## Problem: the xc energy of a suddenly squeezed quantum dot

A model semiconductor quantum dot holds two electrons in a spin singlet, in the isotropic confinement $v_{ext}=\tfrac12 m\omega^2r^2$ (a Hooke's atom). The assumed effective mass is $m=$ 0.1 $m_e$ and the assumed relative permittivity is $\kappa=$ 10. With

$$a^*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{me^2},\qquad E^*=\frac{\hbar^2}{ma^{*2}},$$

the dot starts in its ground state at $\hbar\omega_0=E^*/2$. At $t=0$ the frequency jumps to $\omega_1=$ 1.2 $\omega_0$ and then stays fixed.

Find (a) the work done by the jump, and (b) the leading short-time xc power and change of $E_{xc}$ at $t=$ 5 fs.

**Conventions.** $T$ and $W$ are the interacting kinetic and repulsion energies, $T_s$ is the Kohn–Sham kinetic energy, $E_H$ is the Hartree energy, and

$$E_{xc}(t)=T+W-T_s-E_H .$$

The Kohn–Sham system starts in its ground state, with the orbital $\sqrt{n/2}$ doubly occupied. Densities vanish at infinity fast enough to drop surface terms.

## Solution, with the gaps filled

**Comment 1: where the balance comes from.** The Schrödinger equation gives $dE/dt=\int n\,\partial_t v_{ext}\,d^3r$ for $E=T+W+\int n v_{ext}\,d^3r$. Subtracting the product rule for the last term leaves

$$\frac{d(T+W)}{dt}=-\int v_{ext}\,\partial_t n\,d^3r .$$

The same argument for the Kohn–Sham system, whose potential is $v_s=v_{ext}+v_H+v_{xc}$, gives

$$\frac{dT_s}{dt}=-\int v_s\,\partial_t n\,d^3r .$$

Both systems share $n$, and $dE_H/dt=\int v_H\,\partial_t n\,d^3r$. Hence

$$\boxed{\frac{dE_{xc}}{dt}=\int v_{xc}(\mathbf r,t)\,\partial_t n(\mathbf r,t)\,d^3r}$$

**Comment 2: what the jump does to the density.** The ground state carries no current, so $\partial_t n=0$ at $t=0^+$. Its forces balance until the jump adds $\delta v=\tfrac12m(\omega_1^2-\omega_0^2)r^2$. Continuity then gives

$$\partial_t^2n\big|_{0^+}=\frac1m\nabla\cdot(n\nabla\delta v)=(\omega_1^2-\omega_0^2)\,\nabla\cdot(n\mathbf r).$$

**Comment 3: which $v_{xc}$ to insert.** The Kohn–Sham system must produce the same $\partial_t^2n$, so $\nabla\cdot[n\nabla(\delta v_s-\delta v)]=0$. Multiplying by $\delta v_s-\delta v$ and integrating shows that the two jumps differ by a constant at most. Since $v_H$ is continuous, $v_{xc}(0^+)$ is the ground-state potential up to a constant, which drops out because $\int\partial_t^2n\,d^3r=0$. With $v_{xc}$ continuous from the right,

$$\frac{d^2E_{xc}}{dt^2}\Big|_{0^+}=(\omega_1^2-\omega_0^2)K,\qquad K=-\int n\,\mathbf r\cdot\nabla v_{xc}\,d^3r .$$

**Comment 4: $K$ from three energies.** In the initial state, the Kohn–Sham virial theorem gives $\int n\,\mathbf r\cdot\nabla v_s\,d^3r=2T_s$. For the quadratic confinement the corresponding integral is $2V_{ext}$, where $V_{ext}=\int n v_{ext}\,d^3r$, and for the Hartree potential it is $-E_H$. Therefore

$$K=2V_{ext}-2T_s-E_H .$$

The interacting virial theorem, $2T-2V_{ext}+W=0$, turns this into $K=E_{xc}+(T-T_s)$.

**Comment 5: the density.** At $\hbar\omega_0=E^*/2$ the nodeless function

$$\Psi\propto\left(1+\frac{r_{12}}{2a^*}\right)e^{-(r_1^2+r_2^2)/4a^{*2}}$$

solves the two-electron equation with energy $2E^*$. Integrating out one electron, with $x=r/a^*$,

$$n=\frac{\sqrt2\,e^{-x^2/2}}{\pi(8+5\sqrt\pi)\,a^{*3}}\left[\frac{7+x^2}{4}+\sqrt{\frac2\pi}\,e^{-x^2/2}+\left(x+\frac1x\right)\mathrm{erf}\frac{x}{\sqrt2}\right].$$

The radial function $4\pi r^2a^*f(r)$ is plotted against $r/a^*$ at $\hbar\omega_0=E^*/2$, with $f$ either the initial density $n$ or its scaled second time derivative $\partial_t^2n/(\omega_1^2-\omega_0^2)$ at $t=0^+$. The second curve is positive inside $r=$ 1.91 $a^*$ and negative outside, so the squeezed dot starts to gain density near the centre and to lose it further out.

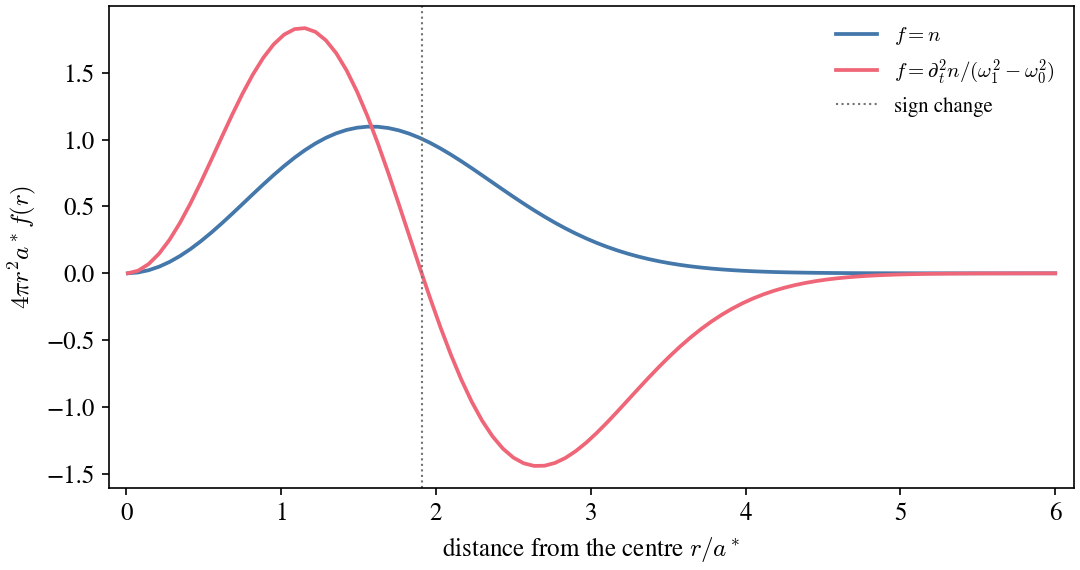

**Comment 6: numbers.** Here $a^*=$ 5.29 nm, $E^*=$ 27.2 meV and $\omega_0=$ 20.7 ps⁻¹. Quadrature with this density gives:

| Quantity | Value (meV) |
|---|---|
| $V_{ext}=\tfrac12m\omega_0^2\int nr^2\,d^3r$ | 24.17 |
| $T_s=\dfrac{\hbar^2}{8m}\int\dfrac{\lvert\nabla n\rvert^2}{n}\,d^3r$ | 17.29 |
| $E_H=\tfrac12\int nv_H\,d^3r$ | 28.03 |
| $K$ | −14.27 |

**(a)** The density is continuous across the jump, so the work is

$$\Delta E=\left(\frac{\omega_1^2}{\omega_0^2}-1\right)V_{ext}=\text{10.6 meV}.$$

**(b)** To leading order in $t$,

$$\frac{dE_{xc}}{dt}=(\omega_1^2-\omega_0^2)Kt=\text{−13.4 meV/ps},$$

$$\Delta E_{xc}=\tfrac12(\omega_1^2-\omega_0^2)Kt^2=\text{−0.0335 meV}.$$

The total energy is constant after the jump, while $E_{xc}$ falls at this order.

**Comment 7: what adiabatic functionals conserve.** Let $v_{xc}^A=\delta E_{xc}^A/\delta n$, evaluated at the instantaneous density. The chain rule gives $dE_{xc}^A/dt=\int v_{xc}^A\,\partial_tn\,d^3r$. Combined with the Kohn–Sham equation for $T_s$, it yields

$$\frac{d}{dt}\left[T_s+\int nv_{ext}\,d^3r+E_H+E_{xc}^A\right]=\int n\,\partial_tv_{ext}\,d^3r .$$

The bracket is therefore conserved once $v_{ext}$ is static. This conservation rests on $v_{xc}^A$ being a functional derivative; the boxed balance for the true $E_{xc}$ is not needed.